ROLLING-SHUTTER SKEW AND STRETCH OF A MOVING OBJECT

1. Premises and conventions

(a) Lengths on the sensor are counted in pixel pitches, and the pixels are square. The coordinate x runs along a row. The coordinate y runs across the rows, in the direction of the scan. Both are treated as continuous.

(b) Row y is sampled at one instant,

  t = y t_row,

where t_row is the row time. Row 0 may be any chosen row of the frame; rows with y < 0 are sampled at t < 0.

(c) The optical image of the object translates at constant velocity without rotating, deforming or changing size. An image point that is at (X, Y) at t = 0 is at

  (X + v_x t, Y + v_y t)

at time t. Here v_x is in pixels/s and v_y in rows/s, positive along the scan.

(d) The whole object is recorded within one frame, and v_y t_row < 1.

Two dimensionless speeds shorten the formulas:

  s_x = v_x t_row,  s_y = v_y t_row.

They are the displacements, in pixel pitches, during one row time.

2. Where a point is recorded

A moving point is recorded in row y if it lies in that row at the instant when the row is sampled. Premises (b) and (c) together require

  y = Y + v_y t, with t = y t_row.

Substituting t gives

  y = Y + s_y y
  (1 − s_y) y = Y.

Since s_y < 1, the bracket is positive and may be divided out:

  y = Y / (1 − s_y).    (1)

Each point is therefore recorded once. Its column is its x position at the same instant:

  x = X + v_x t = X + s_x y.    (2)

Equations (1) and (2) map the true shape (X, Y) to the recorded shape (x, y).

3. Skew of a vertical edge

A vertical edge has the same X = X₀ at all its points. Equation (2) then reads

  x = X₀ + s_x y.

This is a straight line. Let a be its angle to the y axis, positive when x increases along the scan. Because x and y are in the same unit of length, the tangent of a is the slope dx/dy:

  tan a = s_x = v_x t_row.    (3)

The speed v_y does not appear. Motion along the scan changes which point of the edge a row records, but all points of the edge share one X, so the recorded column in a given row is unchanged.

4. Stretch along the scan

Let the first and last points of the object along the scan have coordinates Y₁ < Y₂ at t = 0. Its true height is H = Y₂ − Y₁, the same at every instant by premise (c). Applying (1) to both points and subtracting,

  H′ = y₂ − y₁ = (Y₂ − Y₁) / (1 − s_y),

  H′ / H = 1 / (1 − v_y t_row).    (4)

The order of the two points is kept because 1 − s_y > 0.

Consequences of the sign of v_y:
- 0 < s_y < 1: the object moves with the scan, the denominator is below 1, and the recorded height is larger than H.
- s_y = 0: the height is unchanged.
- s_y < 0: the object moves against the scan, the denominator exceeds 1, and the recorded height is smaller than H.

The recorded height rises ever more steeply as the object moves faster with the scan, while motion against the scan at the same speed changes it by less. The curve shows the ratio H′/H from (4) as a function of s_y, and the horizontal line marks the unchanged height. No other parameter enters.

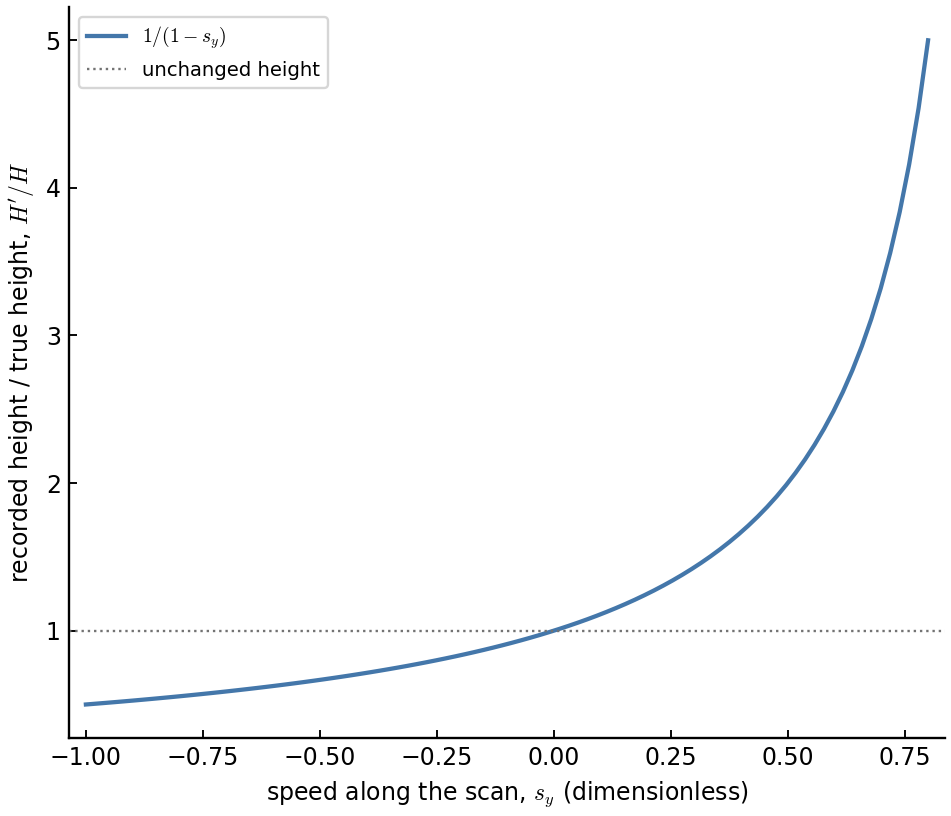

5. Both effects in one matrix

Inserting (1) into (2) gives x = X + s_x Y/(1 − s_y). Hence

  x = X + q Y,  y = k Y,

  k = 1/(1 − s_y),  q = s_x/(1 − s_y).

The matrix of this map has rows (1, q) and (0, k). Its determinant is k, so every recorded area is k times the true area. Solving (2) for X and (1) for Y gives the inverse map,

  X = x − s_x y,  Y = (1 − s_y) y,

which restores the true shape when both speeds are known.

6. A round object

Take a disc of radius r whose centre is at the origin at t = 0. A different starting point adds a constant to x and to y and leaves the recorded shape unchanged. The rim is

  X = r cos φ,  Y = r sin φ.

Its recorded image is

  x = r (cos φ + q sin φ),  y = k r sin φ.

This is an invertible linear image of a circle, hence an ellipse. Since sin φ runs from −1 to 1, its full height is

  H′ = 2 r k,

in agreement with (4).

For the width, the Cauchy–Schwarz inequality applied to the vectors (1, q) and (cos φ, sin φ) gives

  |cos φ + q sin φ| ≤ √(1 + q²).

Equality is reached when the two vectors are parallel. The full width is therefore

  W′ = 2 r √(1 + q²).    (5)

The vertical diameter of the disc has X = 0. By (3) it is recorded as the line x = s_x y. Its two ends are H′ rows apart, so they are displaced sideways relative to each other by

  Δx = s_x H′.    (6)

7. Finite exposure of a straight edge

Premise (b) can be relaxed for a straight edge between a uniform bright and a uniform dark region. Let row y collect light for a time T centred on t = y t_row. Consider a fixed sensor point in that row, and let d be its signed distance from the edge, positive on the bright side. For uniform translation d changes linearly in time:

  d(t′) = d₀ + u t′,  −T/2 ≤ t′ ≤ T/2,

where t′ is measured from mid-exposure and u ≠ 0 is constant. The point is bright while d > 0. For |d₀| ≤ |u|T/2 the sign of d changes once in the window, at t′ = −d₀/u, and the bright fraction of the exposure is

  f = 1/2 + d₀ / (|u| T).

Thus f = 1/2 exactly when d₀ = 0, that is, when the edge passes the point at mid-exposure. The half-level line of the blurred edge obeys (1) and (2), with t the mid-exposure time. With T the same for all rows, results (3) and (4) hold for half-level lines of straight edges, provided that no sensor point is crossed by more than one edge during its exposure.

8. Numerical illustration: a golf ball

A stacked sensor has a row time of 2 × 10⁻⁶ s. The ball is modelled as a disc of assumed diameter 40 mm, without spin, carrying a thin line painted along its vertical diameter. It moves parallel to the sensor plane with an assumed horizontal speed of 60 m/s and an assumed upward speed of 20 m/s. The assumed image scale is 2.5 pixels per mm in the plane of motion. Directions are those of the upright displayed picture, and x points along the horizontal flight. Each row is sampled at one instant, as in premise (b).

The true image diameter is

  2r = 100 pixels.

The horizontal displacement per row time is

  s_x = 0.300.

By (3), the painted line leans by

  a = arctan s_x = 16.7°.

Scan from top to bottom. The y axis points down and the ball rises, so v_y is negative:

  s_y = −0.100
  H′/H = 1/(1 − s_y) = 0.909
  H′ = 90.9 rows
  W′ = 104 columns
  Δx = 27.3 columns.

The lower end of the painted line is sampled last and is displaced forward along the flight.

Scan from bottom to top, with the same row time. The y axis points up, so v_y is positive:

  s_y = 0.100
  H′/H = 1/(1 − s_y) = 1.11
  H′ = 111 rows
  W′ = 105 columns
  Δx = 33.3 columns.

Now the upper end is sampled last and is displaced forward. The angle a has the same size in both scans, because (3) does not contain v_y. The recorded height is below the true diameter in the first scan and above it in the second.